**Student:** The surface field of an accumulated n-type semiconductor comes from integrating Poisson's equation. Why should the band shape matter?

**Lecturer:** Let $z$ point from the oxide into the semiconductor, with $\phi=\phi'=0$ in the neutral bulk, $F_s=-\phi'(0)$ and $\phi_s=\phi(0)>0$. With semiclassical electrons, no holes and fully ionised donors, $\varepsilon\phi''=q(n-N_D)$. Multiply by $\phi'$ and integrate, using $\eta=(E_F-E_c)/kT=\eta_b+q\phi/kT$:

$$\frac{\varepsilon F_s^2}{2}=kT\int_{\eta_b}^{\eta_s}n\,d\eta-qN_D\phi_s .$$

No band shape has entered yet. It enters when a parabolic band supplies $n=N_c\mathcal F_{1/2}(\eta)$. Here $\mathcal F_j$ is normalised by $1/\Gamma(j+1)$, so $\mathcal F_j'=\mathcal F_{j-1}$ and

$$\frac{\varepsilon F_s^2}{2}=kTN_c[\mathcal F_{3/2}(\eta_s)-\mathcal F_{3/2}(\eta_b)]-qN_D\phi_s .$$

**Student:** Then drop parabolicity. What replaces it?

**Lecturer:** Take the Kane form $E(1+\alpha E)=\hbar^2k^2/2m$, with $E$ measured from the local band edge. Set $x=E/kT$ and $a=\alpha kT$. The density of states is proportional to

$$\sqrt{x(1+ax)}\,(1+2ax)=x^{1/2}+\tfrac52ax^{3/2}+O(a^2),$$

and therefore, to first order,

$$n=N_c\left[\mathcal F_{1/2}(\eta)+\tfrac{15}{4}a\,\mathcal F_{3/2}(\eta)\right].$$

**Student:** So I add $\tfrac{15}{4}a[\mathcal F_{5/2}(\eta_s)-\mathcal F_{5/2}(\eta_b)]$ to the bracket and stop.

**Lecturer:** That would break bulk neutrality. At fixed $N_D$, the extra states shift $\eta_b$ by

$$\delta=-\tfrac{15}{4}a\,\frac{\mathcal F_{3/2}(\eta_b)}{\mathcal F_{-1/2}(\eta_b)} .$$

At fixed $\phi_s$, $\eta_s$ shifts equally. Define $G=\varepsilon F_s^2/(2kTN_c)$, with parabolic value $G_0$. With all functions evaluated at the parabolic $\eta_b,\eta_s$,

$$\Delta G=\tfrac{15}{4}a[\mathcal F_{5/2}(\eta_s)-\mathcal F_{5/2}(\eta_b)]+\delta[\mathcal F_{1/2}(\eta_s)-\mathcal F_{1/2}(\eta_b)],$$

$$\frac{\Delta F_s}{F_s}=\frac{\Delta G}{2G_0}.$$

**Student:** Does any of this matter for n-type InGaAs under Al₂O₃?

**Lecturer:** Take a model of that kind, with assumed band-edge mass 0.04 $m_e$, assumed $\alpha=$ 1 eV⁻¹ and assumed relative permittivity 14. Set $T=$ 300 K, $N_D=$ 10¹⁷ cm⁻³ and $\phi_s=$ 0.1 V. Then:

| Quantity | Value |
|---|---|
| $N_c$ | 2.01 × 10¹⁷ cm⁻³ |
| $\eta_b$ | −0.522 |
| $\eta_s$ | 3.35 |
| $G_0$ | 6.99 |
| Added-states term in $\Delta G$ | 1.31 |
| Neutrality term in $\Delta G$ | −0.576 |
| Parabolic $F_s$ | 9.68 × 10⁶ V/m |
| First-order $\Delta F_s/F_s$ | 5.26 % |

**Student:** The two terms have opposite signs. Can I trust a first-order difference?

**Lecturer:** Check it against the full Kane density of states, with neutrality solved again. That gives a field rise of 4.93 %, and the first-order field agrees with the full one within 1 %. Your shortcut, without the neutrality term, would have predicted 9.38 %.

How much does the neutrality term matter at other surface potentials? The plot shows the first-order field rise with and without it against $\phi_s$, with $T=$ 300 K, $N_D=$ 10¹⁷ cm⁻³ and the band parameters held fixed. Your shortcut lies too high throughout, and the gap widens towards small $\phi_s$.

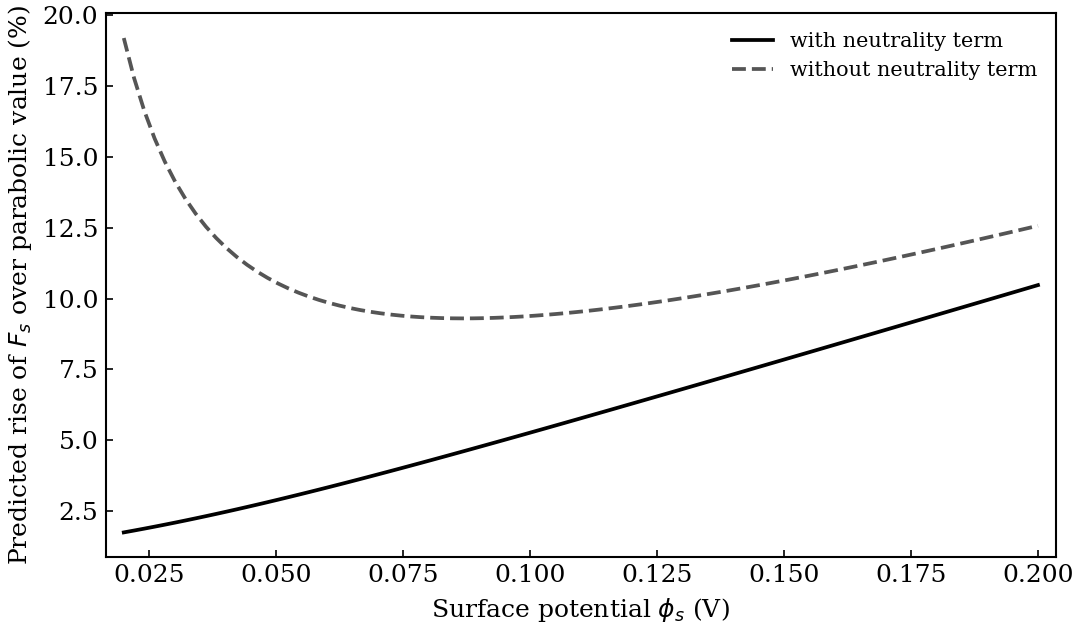

**Student:** And the oxide?

**Lecturer:** At fixed $\phi_s$, no oxide parameter enters either expression. In this model the parabolic formula underestimates the semiconductor's surface field.